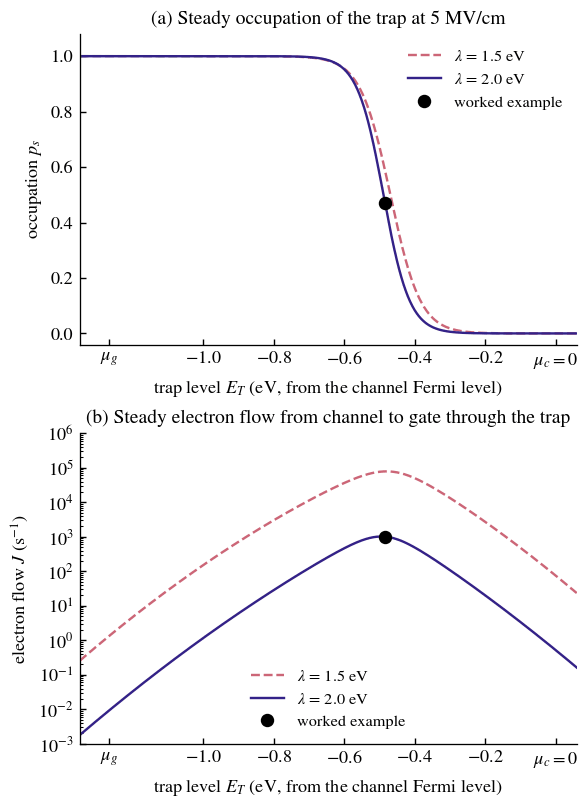

A single oxide trap under bias shows up in two measurements. Its random filling and emptying modulates the transistor's channel current as telegraph noise, and it passes a steady flow of electrons to the gate. One relation ties the noise to the flow.

**Claim.** Let $n(t)$ be 0 for an empty trap and 1 for a filled one, with mean $p_s$. Let $\tau$ be the correlation time of $n$ and $J$ the steady electron flow. If the channel only fills the trap and the gate only empties it,

$$J\tau=p_s(1-p_s)=\operatorname{Var}(n).$$

**Proof.** Let $c$ be the capture rate of the empty trap and $e$ the emission rate of the filled one. The occupation probability obeys $\dot p=c(1-p)-ep$, so deviations decay with $\tau=1/(c+e)$. In the steady state the same flow enters and leaves:

$$J=c(1-p_s)=e\,p_s .$$

Hence $c+e=J/(1-p_s)+J/p_s=J/[p_s(1-p_s)]$. Since $n^2=n$, the variance is $p_s-p_s^2$. ∎

**Test.** The curves are computed for a model trap in 2.2 nm of SiO$_2$ at 300 K, with classical vibrations that relax between transfers; $\lambda$ is the relaxation energy. Take the black point in (a). Any occupation between 0.45 and 0.55 puts the variance within 1% of 1/4, so the flow of about $10^3$ s$^{-1}$ in (b) gives $\tau\approx0.25$ ms. Adding the calculated transfer rates directly gives 0.247 ms.

Now follow the solid curves to $-0.4$ eV. The flow has dropped to about $5\times10^2$ s$^{-1}$. Read the occupation there from (a), form $p_s(1-p_s)$ and divide by this flow: $\tau$ is about 0.15 ms. The trap carries less current, yet responds faster. Emission to the gate has sped up, while the flow is held back by slow capture. On the other side of the maximum the roles are exchanged. The trap is therefore slowest close to the level where it conducts best.

The dashed curves make a second comparison. Where each trap is half filled, the variances are equal, so the vertical gap between the curves in (b) is also the ratio of their correlation times. A change in $\lambda$ that barely moves the step in (a) shortens $\tau$ from 0.25 ms to about 3 µs.

**Where it fails.** If electrons also return to the channel or enter from the gate, the equality becomes $J\tau<\operatorname{Var}(n)$. With equal Fermi levels, $\mu_c=\mu_g$, the trap still flickers but $J=0$. In the one-way regime, each full cycle of the telegraph signal carries exactly one electron across the oxide, so counting cycles measures the trap's current.